A metal film with properties close to those of copper lies on a substrate close to aluminium nitride. The calculation treats the interface as a phonon problem only, with linear dispersion up to a cut-off. In the acoustic mismatch model phonons refract at a smooth plane; in the diffuse model they scatter and lose all memory of direction and polarization. On each black curve, a layer of thickness $d$ and conductivity $k$ has the same resistance as the interface; below the curve, the interface resists more.

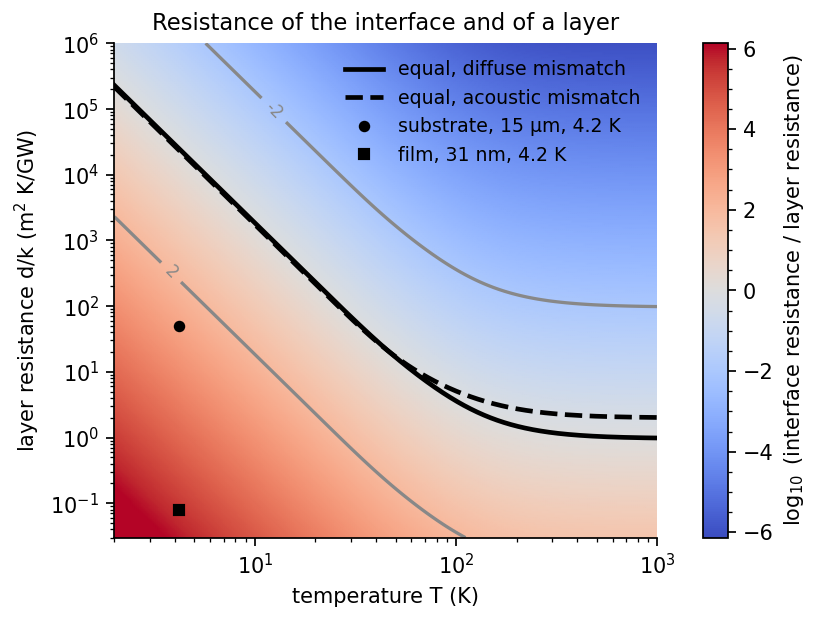

The marks stand at 4.2 K, but their heights use bulk conductivities typical of room temperature: 389 W/(m K) for the film and 305 W/(m K) for the substrate. Slide both marks horizontally to 300 K, where those values belong. Which statement holds there?

**A.** The interface is minor beside both layers, because its resistance has fallen by four orders of magnitude since 4.2 K.

**B.** The interface dominates both layers, as the marks suggest at 4.2 K.

**C.** The interface is minor beside the substrate but dominates the film, in both models.

**D.** The interface dominates the film, but whether it also exceeds the substrate depends on the model.

**Answer: C.** At 300 K the curves lie near 1.2 (diffuse) and 2.3 m² K/GW (acoustic). The circle's height, 49, is far above both; the square's, 0.08, is far below both.

**Why A fails.** The fall is real, but it has a floor. Once the phonon modes that carry the heat are fully excited, further warming adds almost no conductance, and the curves level off more than a decade above the square's height. Only a thicker film could catch up: in the diffuse model it would have to be about 15 times thicker, roughly 0.5 µm.

**Why B fails.** The circle's line crosses the curves well below 300 K. Nor does its position at 4.2 K describe a cold substrate: there, boundary scattering in a 15 µm layer cuts $k$ to about 1 W/(m K). That lifts $d/k$ to order 10⁴ m² K/GW, comparable with the interface's 2.5 × 10⁴. Only the film is negligible in the cold: even with $k$ a hundred times lower, its $d/k$ would be just 8.

**Why D fails.** The models differ by a factor of two at 300 K, too little to change the order: the interface amounts to about 2% of the substrate's resistance in the diffuse model and 5% in the acoustic one. The choice matters for a film of submicrometre thickness, where the break-even thickness moves from about 0.5 to 0.9 µm.